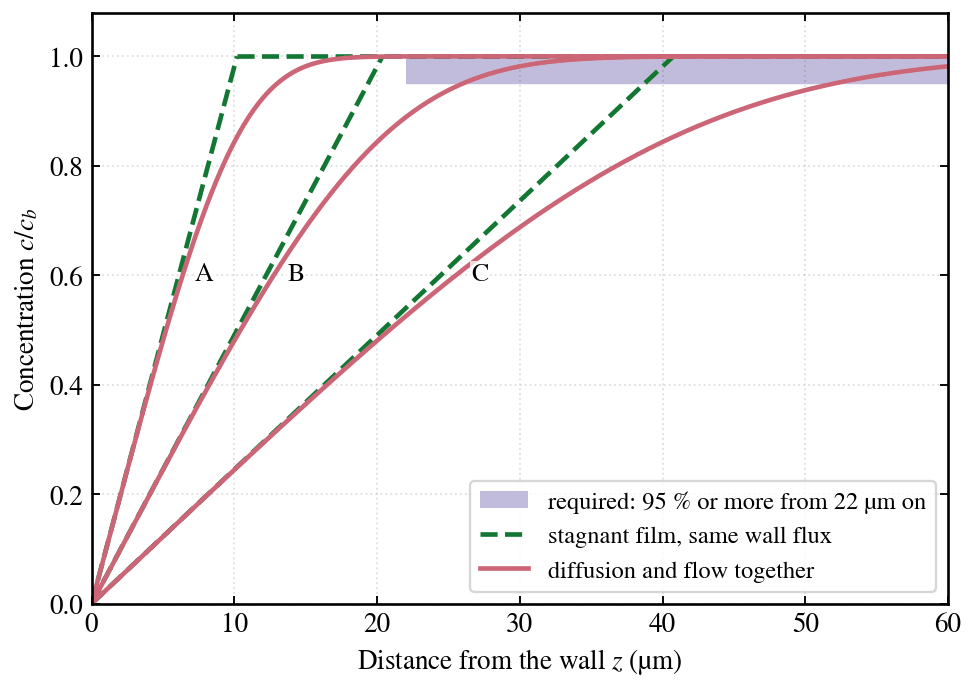

**Exercise**

Copper is deposited on a rotating disk from an acid sulfate solution. The current is at its limit, so the copper concentration at the wall is zero; $c_b$ is its value in the bulk. An optical probe samples the liquid from 22 µm outwards and must find at least 95 % of $c_b$ everywhere in that region. Among the speeds that satisfy this, you want the one that deposits copper most slowly.

The pairs of curves A, B and C were calculated for 100, 400 and 1600 rpm, not necessarily in that order. Each dashed line replaces the moving liquid by a resting film with the same copper flux at the wall.

1. Which of the three speeds would you choose?
2. The motor can also run at any speed in between. Find the slowest permissible speed, then choose a setting with some margin.
3. What fraction of the copper flux in part 1 remains at your setting?

**Solution**

**1.** Faster rotation brings fresh solution closer to the wall, so A is 1600 rpm, B 400 rpm and C 100 rpm. The solid curves decide, since they include the flow. At the left edge of the shaded band, only solid A is high enough. Choose 1600 rpm.

Dashed B is already at its plateau there, but it was matched to the real profile only in its slope at the wall. Moving liquid delivers copper over a range of distances, so the real concentration approaches the bulk value gradually.

**2.** Follow the gridline at 0.8 across the three solid curves. Each crossing lies twice as far out as the one before, while the speed falls by a factor of four. Distances therefore scale as $n^{-1/2}$, where $n$ is the rotation speed.

Solid B enters the band through its lower edge at about 26 µm. To bring that point in to 22 µm requires

$$n_{\min}=400\ \text{rpm}\times\left(\frac{26}{22}\right)^2\approx 560\ \text{rpm}.$$

The curves use a simplified approach velocity; the complete flow makes the layer about 2 % thicker. The diffusion coefficient and viscosity are also rough values. A setting of 650 rpm allows for some of this: the 95 % point then lies at

$$26\ \text{µm}\times\sqrt{400/650}\approx 20.4\ \text{µm},$$

which leaves about 1.6 µm in hand before these corrections.

**3.** The flux is proportional to the slope at the wall. Stretching a profile outwards by some factor lowers that slope by the same factor, so the flux scales as $n^{1/2}$:

$$\sqrt{650/1600}\approx 0.64.$$

The probe requirement can be met with about 64 % of the copper flux at 1600 rpm. **Set the motor to 650 rpm.**